Plasma potential in the positive stage of a bipolar pulse: argon-ion afterglow above a carbon target

**Result and conventions**

I want the potential Vp of the plasma plateau while the target is held at V₊ and the chamber wall is grounded, with all potentials measured from that wall. I write q for the elementary charge, mₑ for the electron mass and M for the mass of Ar⁺. The electron temperature Tₑ is in volts, so the thermal energy is qTₑ. The unknown is

Δ = Vp − V₊.

The target has an effective collecting area A_t, open to electrons and ions alike, and the grounded surfaces have an effective area A_w. Two abbreviations help:

c = √(qTₑ/M), S = √(M/(2πmₑ)).

The result that I derive twice is

Vp − V₊ = Tₑ ln{ [A_t/(A_t + A_w)] · √(M/(2πmₑ)) / exp(−1/2) },

where exp(−1/2) = 0.61. It holds under two conditions:

(a) A_w exp(−V₊/Tₑ) ≪ A_t, so that electron loss to the grounded wall drops out;
(b) the logarithm exceeds 1/2, so that the target lies below the potential at which its ion sheath begins.

For A_t ≪ A_w the area factor becomes A_t/A_w. That shorter form leaves out the ions that land on the target, and it exceeds the full form by Tₑ ln(1 + A_t/A_w).

**Common model**

The afterglow has a quasi-neutral plateau of density n₀ at potential Vp. All ions are Ar⁺, cold and singly charged. The electrons are Maxwellian with one temperature, and their density follows the Boltzmann relation n = n₀ exp[−(Vp − V)/Tₑ] up to the surfaces. The potential falls monotonically from the plateau to each surface. The sheaths are thin, so that a surface and its sheath edge have the same effective area. Surfaces absorb what reaches them and emit no electrons. The density changes slowly compared with the time an ion needs to leave, so I treat the flow at each moment as steady.

**Derivation 1: velocity distribution, sheath equation and circuit current**

*Step 1. Electrons at the target.* An electron loses kinetic energy qΔ between plateau and target. Without collisions on the way, phase-space density is conserved along its path (Liouville's theorem). An electron that arrives with speed w had kinetic energy mₑw²/2 + qΔ on the plateau. The Maxwellian factor therefore splits into exp(−Δ/Tₑ) times a Maxwellian in w.

After integration over the two velocity components parallel to the surface, the arriving electrons have the distribution

f(u) = n₀ exp(−Δ/Tₑ) √(mₑ/(2πqTₑ)) exp[−mₑu²/(2qTₑ)], u > 0,

where u is the velocity component towards the surface. Their flux is

Γ_t = ∫₀^∞ u f(u) du
= n₀ exp(−Δ/Tₑ) √(mₑ/(2πqTₑ)) · (qTₑ/mₑ)
= n₀ √(qTₑ/(2πmₑ)) exp(−Δ/Tₑ).

The grounded wall lies lower than the plateau by Vp = V₊ + Δ. The same integral gives there

Γ_w = n₀ √(qTₑ/(2πmₑ)) exp[−(V₊ + Δ)/Tₑ] = Γ_t exp(−V₊/Tₑ).

*Step 2. Ion speed at the sheath edge.* Let the sheath begin at potential V_s with density n_s and ion speed v_s. Inside it I use ψ = (V_s − V)/Tₑ, which grows towards the surface. Energy conservation gives v² = v_s² + 2c²ψ. With a constant ion flux and m = v_s/c, the two densities are

n_i = n_s (1 + 2ψ/m²)^(−1/2), n_e = n_s exp(−ψ).

Poisson's equation, V″ = −q(n_i − n_e)/ε₀, becomes

ψ″ = [q n_s/(ε₀Tₑ)] · [(1 + 2ψ/m²)^(−1/2) − exp(−ψ)].

For small ψ the second bracket is (1 − 1/m²)ψ. If m < 1, this coefficient is negative and ψ oscillates instead of growing monotonically. A sheath therefore needs m ≥ 1, which is the Bohm criterion.

This route takes the smallest permitted speed, m = 1, as its premise. The second bracket is then positive throughout the sheath, because 1 + 2ψ < exp(2ψ) for every ψ > 0. The field, taken to vanish at the edge, thus grows towards the surface, so the potential falls monotonically, as the model requires.

*Step 3. Density at the sheath edge.* An ion that starts from rest on the plateau reaches speed c after a potential drop given by

q(Vp − V_s) = Mc²/2 = qTₑ/2.

So Vp − V_s = Tₑ/2, and the Boltzmann relation gives n_s = n₀ exp(−1/2). The ion flux at either surface is

Γ_i = n_s c = n₀ exp(−1/2) √(qTₑ/M).

This applies to the target if V₊ < V_s, that is, if Δ > Tₑ/2.

*Step 4. Current in the loop.* The conventional current that enters the plasma from the target is q A_t(Γ_t − Γ_i): an electron collected there counts as positive current into the plasma, and an ion collected there counts against it. The current that leaves the plasma at the grounded wall is q A_w(Γ_i − Γ_w). With steady potentials no charge builds up, and the two currents are equal:

A_t(Γ_t − Γ_i) = A_w(Γ_i − Γ_w).

I collect electron terms on the left and ion terms on the right:

A_tΓ_t + A_wΓ_w = (A_t + A_w)Γ_i.

*Step 5. Solution.* I insert the fluxes and divide by n₀√(qTₑ/M). Since √(qTₑ/(2πmₑ)) = S√(qTₑ/M), this leaves

S exp(−Δ/Tₑ) [A_t + A_w exp(−V₊/Tₑ)] = (A_t + A_w) exp(−1/2).

The logarithm gives

Δ = Tₑ ln{ S exp(1/2) [A_t + A_w exp(−V₊/Tₑ)]/(A_t + A_w) }.

Under condition (a) the exponential in the bracket drops out, and the stated result follows.

Condition (a) requires V₊ − Tₑ ln(A_w/A_t) to be large compared with Tₑ, so for a fixed A_t a larger grounded area calls for a larger V₊.

**Derivation 2: counting modes, a choked ion stream and particle loss**

*Step 1. Electron escape by counting modes.* Here I obtain the electron flux from quantum states, without a velocity distribution. Let θ = qTₑ, let μ be the chemical potential measured from the plateau, and let

λ = h/√(2πmₑθ).

The gas is dilute, so a state of energy E has mean occupation exp[(μ − E)/θ]. With two spin states, summation over plane waves on the plateau gives

n₀ = 2 exp(μ/θ)/λ³.

Now I look at the states that carry electrons into the target. I fix the wave vector parallel to the surface, with its kinetic energy ε. Motion along the normal then forms a one-dimensional channel whose lowest energy at the surface is qΔ + ε. The states in dk number dk/(2π) per unit length, and they move at speed (2π/h) dE/dk. Their product is dE/h, so the speed cancels against the density of states. One channel delivers electrons at the rate

(1/h) ∫ exp[(μ − E)/θ] dE, taken from E = qΔ + ε to infinity,
= (θ/h) exp[(μ − qΔ − ε)/θ].

Summation of exp(−ε/θ) over parallel wave vectors gives 1/λ² per unit area, and spin doubles it. The flux is

Γ_t = [2θ/(hλ²)] exp[(μ − qΔ)/θ].

I eliminate μ through 2 exp(μ/θ) = n₀λ³:

Γ_t = n₀ (λθ/h) exp(−Δ/Tₑ) = n₀ √(θ/(2πmₑ)) exp(−Δ/Tₑ).

Planck's constant has cancelled. For the grounded wall I replace Δ by V₊ + Δ.

*Step 2. Ion loss through a throat.* I divide the ion flow into stream tubes that start wide on the plateau and end on a surface. Let x = (Vp − V)/Tₑ be the scaled drop along a tube. Ions that start from rest have speed c√(2x), and quasi-neutrality sets their density to n₀ exp(−x). Their flux density is

n₀ c g(x), with g(x) = √(2x) exp(−x).

A tube of cross-section a carries a constant ion rate n₀ c g(x) a, so a varies as 1/g. The derivative is

dg/dx = exp(−x)(1 − 2x)/√(2x).

It is positive for x < 1/2 and negative for x > 1/2. If the drop rises steadily from zero to a value beyond 1/2 while the stream is still quasi-neutral, the tube has its narrowest section at x = 1/2. The stream is choked there and carries the largest flux density that this flow allows:

Γ_i = n₀ c g(1/2) = n₀ c exp(−1/2).

Little widening is needed behind the throat. The second derivative of ln g at x = 1/2 is −2, so a further small drop δ lowers g by the fraction δ² to leading order and widens the tube by the same fraction. I can therefore let the sheath begin just behind the throat and identify the summed throat areas with A_t and A_w. Poisson's equation has not been used.

*Step 3. Equal loss of electrons and ions.* Let N be the number of electrons in the afterglow, equal to the number of ions. Per particle, the loss rates at the surfaces are

ν_e = (A_tΓ_t + A_wΓ_w)/N, ν_i = (A_t + A_w)Γ_i/N.

Ionisation and recombination in the volume add or remove one electron and one ion together, so they leave the difference of the two numbers unchanged. The plasma stays quasi-neutral if ν_e = ν_i.

The electron rate falls strictly as Δ rises, while the ion rate does not depend on Δ in the range Δ > Tₑ/2. There is thus at most one solution in that range. With wall electrons dropped under condition (a), the equality reads

A_t √(qTₑ/(2πmₑ)) exp(−Δ/Tₑ) = (A_t + A_w) exp(−1/2) √(qTₑ/M).

I solve for the exponential:

exp(Δ/Tₑ) = [A_t/(A_t + A_w)] · √(M/(2πmₑ)) · exp(1/2).

Its logarithm is the stated result. The density has cancelled, so Δ stays constant while the afterglow decays, as long as Tₑ and the effective areas do.

**Why the logarithm must exceed 1/2**

Both routes place the beginning of the sheath at Vp − Tₑ/2. The drop across the target sheath itself is

Δ − Tₑ/2 = Tₑ ln[S A_t/(A_t + A_w)].

It is positive if A_t/(A_t + A_w) > 1/S. A logarithm between 0 and 1/2 would put the target below the plateau but above the sheath edge. The ion flux used at the target would then have lost its premise. For a fixed A_t the condition reads

A_w < A_t(S − 1).

**Numbers for a model afterglow**

I take M = 39.948 amu for argon and a target voltage V₊ = 50 V. The assumed electron temperature is Tₑ = 2 V, and the assumed effective areas are A_t = 50 cm² and A_w = 950 cm². The results below belong to this model.

- Mass factor: S = 108.
- Ion speed at the sheath edge: c = 2200 m/s.
- Argument of the logarithm: 8.87.
- Logarithm: 2.18, which exceeds 1/2.
- Plasma above target: Δ = 4.37 V.
- Plasma potential: Vp = 54.37 V.
- Drop across the target sheath: 3.37 V.
- Wall electron loss relative to target electron loss: 2.6 × 10⁻¹⁰.
- Largest grounded area for an ion sheath at the target: 5330 cm².

The shorter form with A_t/A_w would raise Δ by 0.103 V.

An ion that falls without collisions from rest on the plateau reaches the grounded wall with energy qVp, here 54.37 eV. At the carbon target it arrives with qΔ, here 4.37 eV. The positive stage thus passes the target voltage on to the ions that strike grounded surfaces, while those that return to the target gain an energy set by Tₑ, the areas and the mass ratio.

How does Δ depend on the grounded area, and when does the shorter form suffice? The plot shows both forms for argon against A_w, with Tₑ = 2 V and A_t = 50 cm² held fixed and wall electrons neglected under condition (a). Δ falls towards the sheath-edge value Tₑ/2 as A_w grows, while the shorter form lies clearly too high at small A_w and merges with the full form once A_w is much larger than A_t.

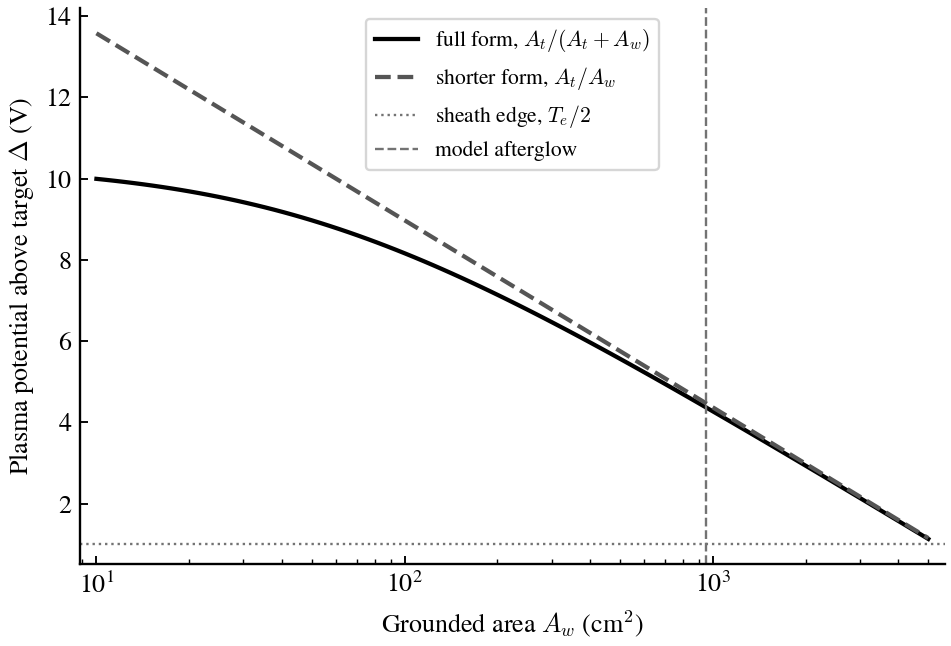

**What each route assumes**

Both routes rest on the common model, on conservation of charge and on conditions (a) and (b). They also share the cold ions that start from rest and fall without collisions. Carbon enters through the premise that the target absorbs electrons and emits none. The equal effective area for both species is a premise too: if ions reached a different target area B, the same balance would have A_w + B in place of A_t + A_w.

Derivation 1 assumes in addition:

- classical, collisionless electron paths between plateau and surface;
- Poisson's equation in a planar sheath with a vanishing field at its edge;
- ion entry at the smallest speed that the Bohm criterion permits;
- steady potentials, so that the current from the target equals the current to ground.

Derivation 2 assumes in addition:

- a dilute electron gas whose states directed into the surface are filled from the plateau, with no reflection above the barrier;
- steady ion stream tubes that stay quasi-neutral until just behind their narrowest section;
- equal numbers of electrons and ions throughout the decay, with volume processes that create or remove them in pairs.

The first route thus takes the marginal ion speed as a premise and needs no shape for the presheath. The second obtains that speed from the shape of the stream and needs no sheath equation.